## Worked problem: how much SiO₂ can a Ta layer consume?

A model gate stack consists of silicon, an SiO₂ interlayer of thickness $d_0$ = 4.0 nm, an HfO₂ film of thickness $h$ = 4.0 nm grown by atomic layer deposition, a Ta layer of thickness $t$ = 1.0 nm and an inert conducting cap. During an anneal, oxygen may pass from the interlayer through the HfO₂ into the Ta, which can convert to Ta₂O₅ at most. All thicknesses of Ta refer to the layer before the anneal.

The following model parameters are assumed:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Ta atoms per volume of the initial layer | $N_{\mathrm M}$ | 5.5 × 10²² cm⁻³ |
| SiO₂ formula units per volume | $N_{\mathrm{SiO_2}}$ | 2.2 × 10²² cm⁻³ |
| Ta₂O₅ formula units per volume | $N_{\mathrm{ox}}$ | 1.1 × 10²² cm⁻³ |
| Relative permittivity of SiO₂ | $\kappa_{\mathrm S}$ | 4.0 |
| Relative permittivity of Ta₂O₅ | $\kappa_{\mathrm T}$ | 25 |

**(a)** Derive the largest thickness of SiO₂ that an initially oxygen-free Ta layer can remove, and evaluate it.

**(b)** Now let the Ta layer initially contain an assumed $y_0$ = 0.5 oxygen atoms per Ta atom, with $t$ and $N_{\mathrm M}$ unchanged. Let the HfO₂ also hold excess oxygen at an assumed density $c$ = 2 × 10²¹ cm⁻³, all of which enters the Ta. Find the new limit.

**(c)** Under the conditions of (b), what Ta thickness is necessary if no more than 1.0 nm of SiO₂ is to remain?

**(d)** Suppose that the limit in (b) is reached. By how much does the equivalent oxide thickness of the stack fall?

## Solution

### Premises and oxygen balance

The layers are laterally uniform and have equal areas. The cap and the surroundings neither supply nor take up oxygen. Silicon from the consumed SiO₂ stays behind as elemental silicon, and the remaining interlayer keeps its composition and density. Apart from the excess oxygen specified in (b), the oxygen content of the HfO₂ is the same before and after the anneal.

Let $\Delta d$ be the thickness of SiO₂ removed. Per unit area, this contains $N_{\mathrm{SiO_2}}\Delta d$ formula units. Each one releases two oxygen atoms, so the interlayer supplies $2N_{\mathrm{SiO_2}}\Delta d$ atoms per area.

The Ta layer contains $tN_{\mathrm M}$ metal atoms per area. If its oxygen content rises from $y_0$ to $y_{\mathrm f}$ atoms per Ta atom, it gains $tN_{\mathrm M}(y_{\mathrm f}-y_0)$ oxygen atoms per area. With $q$ denoting the oxygen per area that enters from the HfO₂ excess, conservation of oxygen gives

$$
tN_{\mathrm M}(y_{\mathrm f}-y_0)=2N_{\mathrm{SiO_2}}\Delta d+q .
$$

The final content cannot exceed the capacity $s$, that is, $y_{\mathrm f}\le s$. Therefore

$$
\Delta d\le \frac{tN_{\mathrm M}(s-y_0)-q}{2N_{\mathrm{SiO_2}}},
\qquad \Delta d\le d_0 .
$$

The second inequality states that no more SiO₂ can disappear than was present. If the initial oxygen content varies with depth $z$, the same result holds with $y_0$ as the depth average, because the available capacity is

$$
\int_0^t N_{\mathrm M}\,[s-y(z)]\,dz=tN_{\mathrm M}(s-y_0).
$$

### (a) Oxygen-free Ta

Ta₂O₅ contains five oxygen atoms for two Ta atoms, so $s=5/2$. With $y_0=0$ and $q=0$, the oxygen-capacity limit is

$$
\Delta d_{\max}=\frac{tN_{\mathrm M}s}{2N_{\mathrm{SiO_2}}}
=\frac{5}{4}\,\frac{N_{\mathrm M}}{N_{\mathrm{SiO_2}}}\,t .
$$

The oxygen capacity per area is

$tN_{\mathrm M}s$ = (1.0 nm)(5.5 × 10²² cm⁻³)(5/2) = 1.38 × 10¹⁶ cm⁻².

Division by the oxygen density of the interlayer, $2N_{\mathrm{SiO_2}}$ = 4.40 × 10²² cm⁻³, gives

$\Delta d_{\max}$ = **3.12 nm**.

This is less than $d_0$, so the capacity of the metal sets the limit in this model.

The factor $5/4$ can be checked against the balanced conversion

$$
4\,\mathrm{Ta}+5\,\mathrm{SiO_2}\rightarrow 2\,\mathrm{Ta_2O_5}+5\,\mathrm{Si}.
$$

Four Ta atoms correspond to five SiO₂ formula units. Hence $N_{\mathrm{SiO_2}}\Delta d_{\max}/(tN_{\mathrm M})=5/4$, in agreement with the oxygen count.

### (b) Capacity already occupied

The initial oxygen reduces the available capacity to

$tN_{\mathrm M}(s-y_0)$ = (1.0 nm)(5.5 × 10²² cm⁻³)(5/2 − 0.5) = 1.10 × 10¹⁶ cm⁻².

The HfO₂ supplies

$q=hc$ = (4.0 nm)(2 × 10²¹ cm⁻³) = 8.00 × 10¹⁴ cm⁻².

The capacity left for oxygen from SiO₂ is the difference, 1.02 × 10¹⁶ cm⁻². The new limit is therefore

$\Delta d_{\mathrm b}$ = (1.02 × 10¹⁶ cm⁻²)/(4.40 × 10²² cm⁻³) = **2.32 nm**.

At least 1.68 nm of the interlayer must remain. Both corrections lower the limit: oxygen initially in the Ta and oxygen from the HfO₂ occupy places that oxygen from the interlayer could otherwise fill.

### (c) Necessary Ta thickness

The required removal is $\Delta d_{\mathrm r}$ = 4.0 nm − 1.0 nm = 3 nm. This exceeds the limit in (b), so the given Ta layer is too thin. Solving the inequality for $t$ yields

$$
t\ge t_{\min}=\frac{2N_{\mathrm{SiO_2}}\Delta d_{\mathrm r}+q}{N_{\mathrm M}(s-y_0)} .
$$

The numerator is 1.40 × 10¹⁶ cm⁻² and the denominator is 1.10 × 10²³ cm⁻³. Their quotient is

$t_{\min}$ = **1.27 nm**.

This thickness is necessary, but the oxygen balance does not show that it is sufficient. The balance contains neither the Gibbs energy of the reaction nor a transport rate, so it cannot establish that the transfer takes place.

How much SiO₂ can be removed at most as the Ta layer is made thicker? The plot shows this limit against $t$ for oxygen-free Ta with $q=0$ and for the conditions of (b), with $y_0$ = 0.5, $h$ = 4.0 nm and $c$ = 2 × 10²¹ cm⁻³; $d_0$ = 4.0 nm and the tabulated densities are held fixed in both cases. Each limit rises linearly until the whole interlayer could be consumed, and the lower line reaches the required removal of 3 nm at $t_{\min}$, whereas oxygen-free Ta reaches it at a smaller thickness.

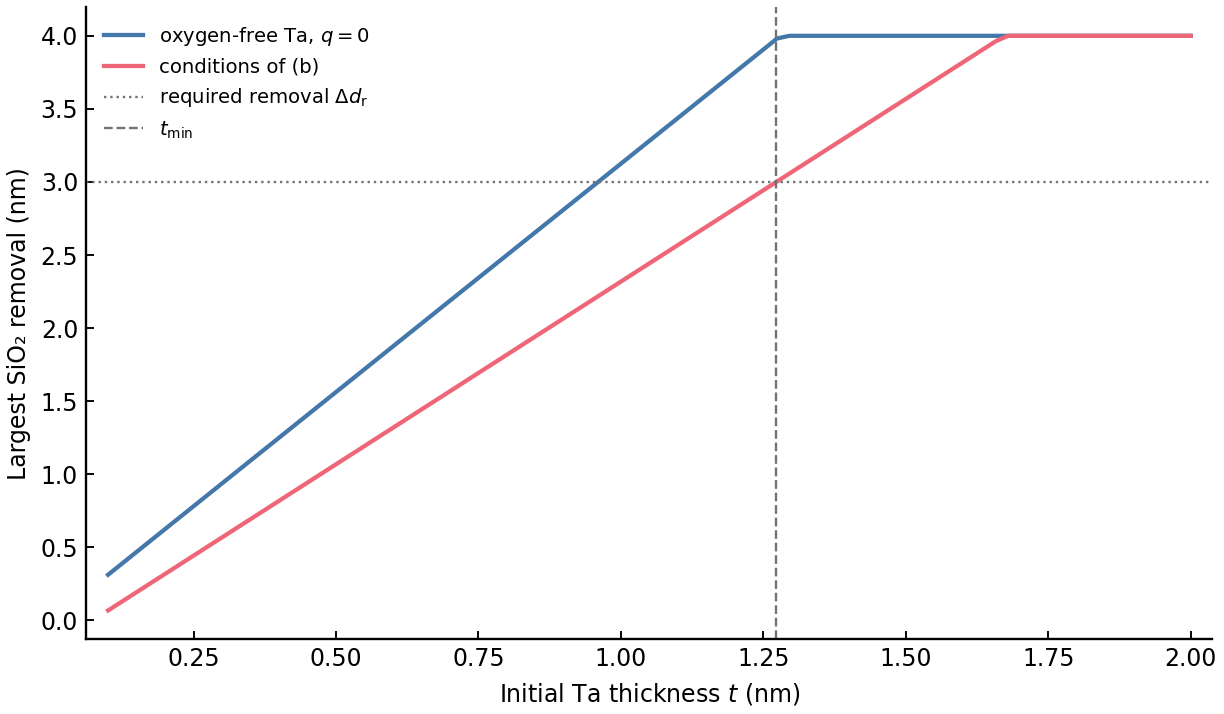

### (d) Change in equivalent oxide thickness

The equivalent oxide thickness (EOT) is the thickness of SiO₂ that has the same capacitance per area as the dielectric layers in series:

$$
\mathrm{EOT}=\kappa_{\mathrm S}\sum_i\frac{d_i}{\kappa_i}.
$$

Take the initial Ta layer and the silicon left by the reaction as conductors, and the Ta₂O₅ as an insulator. Let the thickness and permittivity of the HfO₂ remain unchanged, so that its contribution cancels from the difference.

At the limit in (b), all Ta has become Ta₂O₅. Two Ta atoms form one formula unit, and conservation of Ta gives the oxide thickness

$$
t_{\mathrm{ox}}=\frac{tN_{\mathrm M}}{2N_{\mathrm{ox}}},
$$

which is 2.50 nm. The decrease in EOT is the SiO₂ thickness removed minus the equivalent thickness of the new oxide:

$$
-\Delta\mathrm{EOT}=\Delta d_{\mathrm b}-\frac{\kappa_{\mathrm S}}{\kappa_{\mathrm T}}\,t_{\mathrm{ox}} .
$$

Numerically,

$-\Delta\mathrm{EOT}$ = 2.32 nm − (4.0/25)(2.50 nm) = **1.92 nm**.

The EOT falls by less than the thickness of SiO₂ removed, because the Ta₂O₅ adds a capacitor in series.